**What the free-particle step leaves.** Set $\hbar=m=c=1$. Take finitely many orthonormal large-component functions $P_i$ that diagonalise $p^2$, with eigenvalues $p_i^2$, and small-component partners $Q_i=\boldsymbol\sigma\cdot\mathbf p\,P_i/p_i$. The potential $V$ has matrices $V_L$ and $V_S$ in these sets. Define the diagonal matrices $E=\sqrt{1+p^2}$, $C=\cos\theta$, $S=\sin\theta$, with $\theta=\tfrac12\arctan p$. The Dirac matrix and its Foldy–Wouthuysen transform are

$$H=\begin{pmatrix}1+V_L&p\\p&-1+V_S\end{pmatrix},\qquad U_0=\begin{pmatrix}C&S\\-S&C\end{pmatrix},$$

$$H_1=U_0HU_0^\dagger=\begin{pmatrix}E+V_{11}&O_{12}\\O_{21}&-E+V_{22}\end{pmatrix},$$

where $V_{11}=CV_LC+SV_SS$, $V_{22}=SV_LS+CV_SC$ and $O_{21}=O_{12}^\dagger=CV_SS-SV_LC$.

**Where the decoupling equation comes from.** Assume that the electronic eigenvectors of $H_1$ (the higher half of the spectrum) have linearly independent upper components $\phi$. One matrix $Y$ then gives all their lower components, $Y\phi$. The first row of the eigenvalue equation reads $L\phi=\varepsilon\phi$, with $L=E+V_{11}+O_{12}Y$. Replacing $\varepsilon Y\phi$ by $YL\phi$ in the second row gives

$$(E_i+E_j)Y_{ij}=(O_{21}+V_{22}Y-YV_{11}-YO_{12}Y)_{ij}.\tag{1}$$

The metric for $\phi$ is $N=1+Y^\dagger Y$. Setting $\psi=N^{1/2}\phi$ yields the Hermitian Barysz–Sadlej–Snijders, or infinite-order two-component, equation

$$h\psi=\varepsilon\psi,\qquad h=N^{1/2}LN^{-1/2}.\tag{2}$$

**Why Douglas–Kroll appears.** $Y$ begins at first order in $V$. Iterating (1) from zero gives $Y^{(1)}_{ij}=(O_{21})_{ij}/(E_i+E_j)$. In the convention $e^{W_1}H_1e^{-W_1}$, the Douglas–Kroll generator that cancels the first-order coupling has upper block $Y^{(1)\dagger}$ and lower block $-Y^{(1)}$. Through second order, (2) is $E+V_{11}+O_{12}Y^{(1)}+\tfrac12[Y^{(1)\dagger}Y^{(1)},E]$. Using $EY^{(1)}+Y^{(1)}E=O_{21}$ turns this into the second-order Douglas–Kroll–Hess Hamiltonian,

$$h_{\rm DKH2}=E+V_{11}+\tfrac12\left(O_{12}Y^{(1)}+Y^{(1)\dagger}O_{21}\right).\tag{3}$$

**The smallest model: one pair of functions.** For the $2p_{1/2}$ level of Bi$^{82+}$ assume a fixed point nucleus, $V=-a/r$, with $a=Z\alpha$ and $Z$ = 83. Up to a phase, $\boldsymbol\sigma\cdot\mathbf p$ acts on the radial function (measure $dr$) as $d/dr+1/r$. Choose

$$P=\sqrt{4\zeta^5/3}\;r^2e^{-\zeta r},\qquad Q=\sqrt{4\zeta^3/3}\;(3r-\zeta r^2)e^{-\zeta r}.$$

Integration gives $p=\zeta$, $V_L=-w$ and $V_S=-3w$, with $w=a\zeta/2$. Since $\cos2\theta=1/E$ and $\sin2\theta=\zeta/E$,

$$V_{11}=-2w+\frac wE,\qquad V_{22}=-2w-\frac wE,\qquad O_{12}=O_{21}=O=-\frac{w\zeta}E.$$

**Solving it.** All blocks now commute, and (1) becomes $OY^2+2DY-O=0$, with $D=E+w/E$. The root that vanishes with $V$ gives

$$Y=\frac{O}{D+\sqrt{D^2+O^2}},\qquad h=L=-2w+\sqrt{(1+w)^2+\zeta^2}.$$

This is the upper eigenvalue of the $2\times2$ matrix $H$, as (2) requires. The other root, $-1/Y$, gives the lower eigenvalue.

**Comparing orders.** At fixed $\zeta$,

$$Y=-\frac{w\zeta}{2E^2}+\frac{w^2\zeta}{2E^4}+\dots,\qquad h=E-2w+\frac wE+\frac{w^2\zeta^2}{2E^3}+\dots$$

The leading term of $Y$ is $Y^{(1)}=O/2E$, and the displayed terms of $h$ reproduce (3). The branch points $w=-1\pm i\zeta$ make both series converge for $w<E$.

**Numbers.** The model's $h$ is minimal at

$$\zeta=a\,\frac{(1-3a^2/4)^{-1/2}-1/2}{1+a^2/4}.$$

Here $\zeta$ = 0.3742 and $w/E$ = 0.106, so the series converge. The first iterate is −0.01860, against $Y$ = −0.01692.

| Level | $\varepsilon-mc^2$ (keV) |
|---|---|
| First order, $E+V_{11}$ | -26.976 |
| DKH2, (3) | -26.598 |
| Infinite order, (2) | -26.633 |
| Dirac–Coulomb formula, $\sqrt{(1+\sqrt{1-a^2})/2}$ | -26.801 |

Truncation at DKH2 raises the model level by 34 eV. The larger gap of 168 eV between the last two rows comes from the basis, because (2) reproduces the eigenvalue of $H$.

The plot below follows these two gaps and the error of first order as functions of $Z$, with $\zeta$ set at the minimum of the model's $h$ for each charge. All three grow steeply with $Z$. The DKH2 error grows fastest, but over the range shown it stays below the basis error, whereas the first-order error exceeds it.

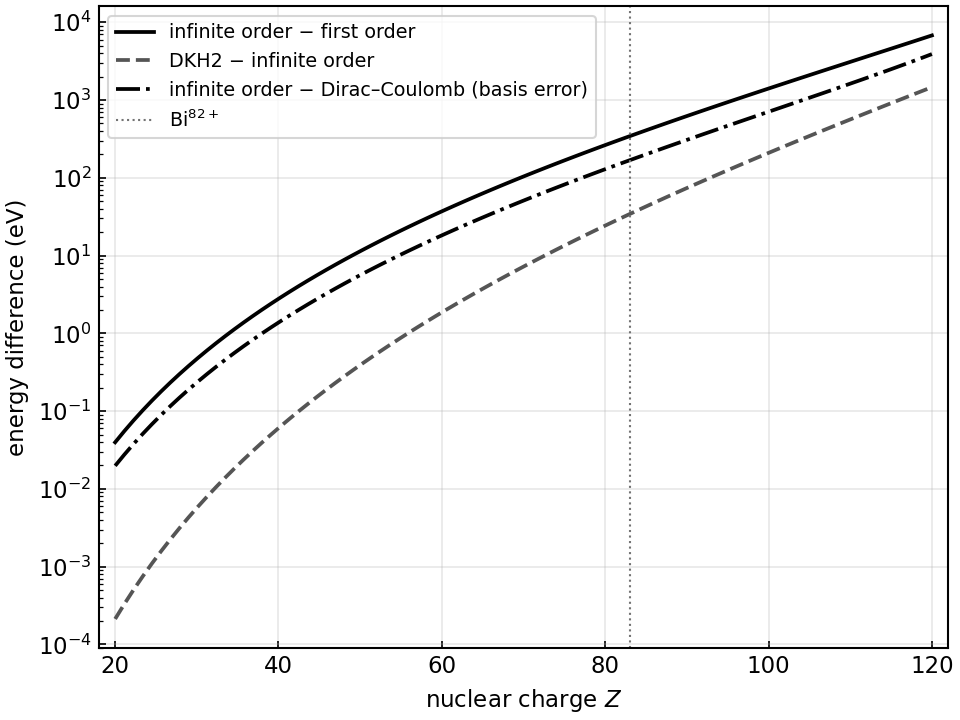

